Dear colleague,

The rule for the hole flux that suppresses current collapse assumes that the trap emits no carriers thermally. I shall drop that assumption, keep the others, and show you that a large hole cross-section magnifies the relative correction.

Take independent acceptors with one level $E_T$, each neutral or negatively charged, and let $f$ be the negative fraction. I take the collapse to grow with the trapped charge, so that the collapse you tolerate fixes a largest occupancy $f_m$, with $0<f_m<1$. A neutral acceptor captures electrons with cross-section $s_n$, a negative one captures holes with cross-section $s_p$, and $r=s_p/s_n$. The fluxes $F_n=nv_n$ and $F_p=pv_p$ are local carrier densities times mean thermal speeds, not net currents, and are constant in time. The bands are parabolic, the carriers obey Boltzmann statistics at the lattice temperature $T$, and the cross-sections and emission rates keep their equilibrium values under injection and bias.

\paragraph{Where the assumption enters.}
A neutral acceptor also turns negative by emitting a hole, at rate $e_p$, and a negative one turns neutral by emitting an electron, at rate $e_n$. Hence
\begin{equation}\label{eq:rate}
\frac{df}{dt}=(s_nF_n+e_p)(1-f)-(s_pF_p+e_n)f .
\end{equation}
The assumption is the step $e_n=e_p=0$. The steady state is then $f=s_nF_n/(s_nF_n+s_pF_p)$, and $f\le f_m$ requires
\begin{equation}\label{eq:rule}
F_p\ge F_0=\frac{K F_n}{r},\qquad K=\frac{1-f_m}{f_m}.
\end{equation}

\paragraph{The correction.}
Detailed balance fixes the rates that were struck out. Let the level lie $\Delta=E_T-E_v$ above the valence band edge, in a gap $E_g$, with its degeneracy factor absorbed into $E_T$. In equilibrium at Fermi energy $E_F$ we have $f/(1-f)=e^{(E_F-E_T)/kT}$ and $p=N_v e^{-(E_F-E_v)/kT}$, where $k$ is Boltzmann's constant and $N_v$ the effective density of valence states. Equating hole emission, $e_p(1-f)$, to hole capture, $s_pv_pp\,f$, eliminates $E_F$ and gives $e_p=s_pv_pN_ve^{-\Delta/kT}$. For hole mass $m_p$, $v_p=(8kT/\pi m_p)^{1/2}$ and $N_v=2(2\pi m_pkT/h^2)^{3/2}$, with $h$ Planck's constant. Thus
\begin{equation}\label{eq:Gp}
e_p=s_pG_p,\qquad G_p=\frac{16\pi m_p(kT)^2}{h^3}\,e^{-\Delta/kT}.
\end{equation}
The same argument for electrons of mass $m_n$ gives
\begin{equation}
e_n=s_nG_n,\qquad G_n=\frac{16\pi m_n(kT)^2}{h^3}\,e^{-(E_g-\Delta)/kT}.
\end{equation}
The steady state of Eq.~(\ref{eq:rate}) becomes
\begin{equation}\label{eq:f}
f=\frac{F_n+rG_p}{F_n+rG_p+rF_p+G_n},
\end{equation}
and $f\le f_m$ is equivalent to $rF_p+G_n\ge K(F_n+rG_p)$, that is,
\begin{equation}\label{eq:new}
F_p\ge F_0\,(1+\delta-\eta),\qquad
\delta=\frac{rG_p}{F_n},\qquad \eta=\frac{G_n}{KF_n}.
\end{equation}
This threshold is linear in the emission rates, so within the model the first correction is the whole correction. Hole emission raises the requirement and electron emission lowers it.

The added flux, $F_0\delta=KG_p$, contains no cross-section: a trap that captures holes faster also releases them faster. Equation~(\ref{eq:rule}) would let the required flux vanish as $r\to\infty$, whereas Eq.~(\ref{eq:new}) leaves the floor $KG_p$. Raising $r$ shrinks $F_0$ against this fixed floor, which is why $\delta$ is proportional to $r$.

\paragraph{Its size.}
Take $r=1000$ and $f_m=0.1$, for which Eq.~(\ref{eq:rule}) asks for $F_p/F_n\ge 0.0090$. For a model of a gallium nitride buffer I assume $E_g=3.4$~eV, $\Delta=0.9$~eV, $m_n=0.2\,m_0$ and $m_p=1.0\,m_0$, with $m_0$ the free-electron mass, and an electron flux $F_n=1.0 \times 10^{18}\,\mathrm{cm^{-2}\,s^{-1}}$. These parameters and $r$ are held independent of temperature, and the numbers below belong to this model.

The term $\eta$ grows with temperature and reaches $1.4 \times 10^{-21}$ at $450$~K, the highest temperature in the table, so I omit it there. If you supply just the uncorrected flux $F_0$, Eq.~(\ref{eq:f}) then gives the occupancy
\begin{equation}
f(F_0)=f_m\,\frac{1+\delta}{1+f_m\delta},
\end{equation}
which exceeds $f_m$ for every $\delta>0$.

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (K) & $\delta$ & required $F_p/F_n$ & $f(F_0)$ \\
\hline
$300$ & $2.05 \times 10^{-4}$ & $0.00900$ & $0.100$ \\
$350$ & $0.0404$ & $0.00936$ & $0.104$ \\
$400$ & $2.20$ & $0.0288$ & $0.262$ \\
$450$ & $50.6$ & $0.464$ & $0.851$ \\
\hline
\end{tabular}
\end{center}

At $300$~K the correction is below one part in a thousand. At $450$~K you need $51.6$ times the uncorrected flux, and supplying $F_0$ leaves most of the acceptors negative.

The correction equals the leading term at the temperature $T_*$ where $\delta=1$. With $x=\Delta/kT_*$, Eq.~(\ref{eq:Gp}) turns this condition into $x^2e^x=B$, so that
\begin{equation}
T_*=\frac{\Delta}{2k\,W(\sqrt{B}/2)},\qquad
B=\frac{16\pi m_p\Delta^2\,r}{h^3F_n},
\end{equation}
where $W(z)$ is the positive solution of $We^W=z$. Our acceptor has $T_*=389$~K; with equal cross-sections it would have $T_*=510$~K.

Temperature is varied in the figure, which shows the required $F_p/F_n$ of Eq.~(\ref{eq:new}) for $r=1000$ and for equal cross-sections, with $f_m=0.1$ and the other parameters of the model held fixed. Each curve leaves its uncorrected value $K/r$ around its own $T_*$, where the floor $KG_p/F_n$ crosses that value, and then approaches the floor, which is the same for both. You can see that the large hole cross-section lowers the required flux by the full factor $r$ only well below $389$~K, and that this advantage fades as the temperature rises.

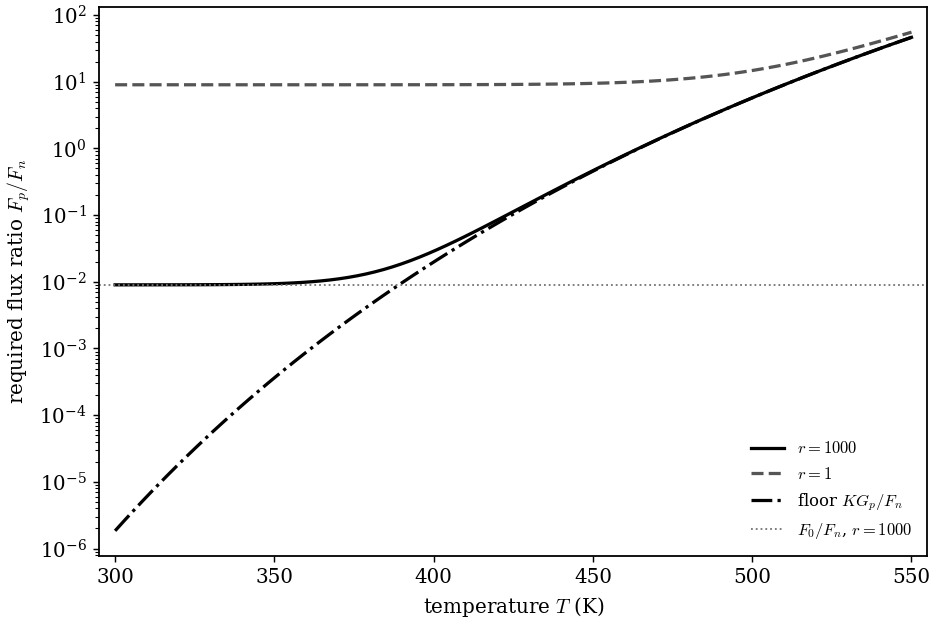

\paragraph{How you can find it.}
For constant fluxes, Eq.~(\ref{eq:rate}) makes $f$ relax exponentially at the rate $s_nF_n+e_p+s_pF_p+e_n$. Neutralise the acceptors with a hole pulse and follow their recharging at $F_p=0$, once without electron flux, at rate $\lambda_0$, and once with the operating electron flux, at rate $\lambda_1$. At a common temperature,
\begin{equation}
\frac{\lambda_0}{\lambda_1-\lambda_0}=\frac{e_p+e_n}{s_nF_n}=\delta+K\eta .
\end{equation}
When $K\eta\ll\delta$, as in the model at all four temperatures, these two rates give you $\delta$ without knowledge of either cross-section or of the level depth.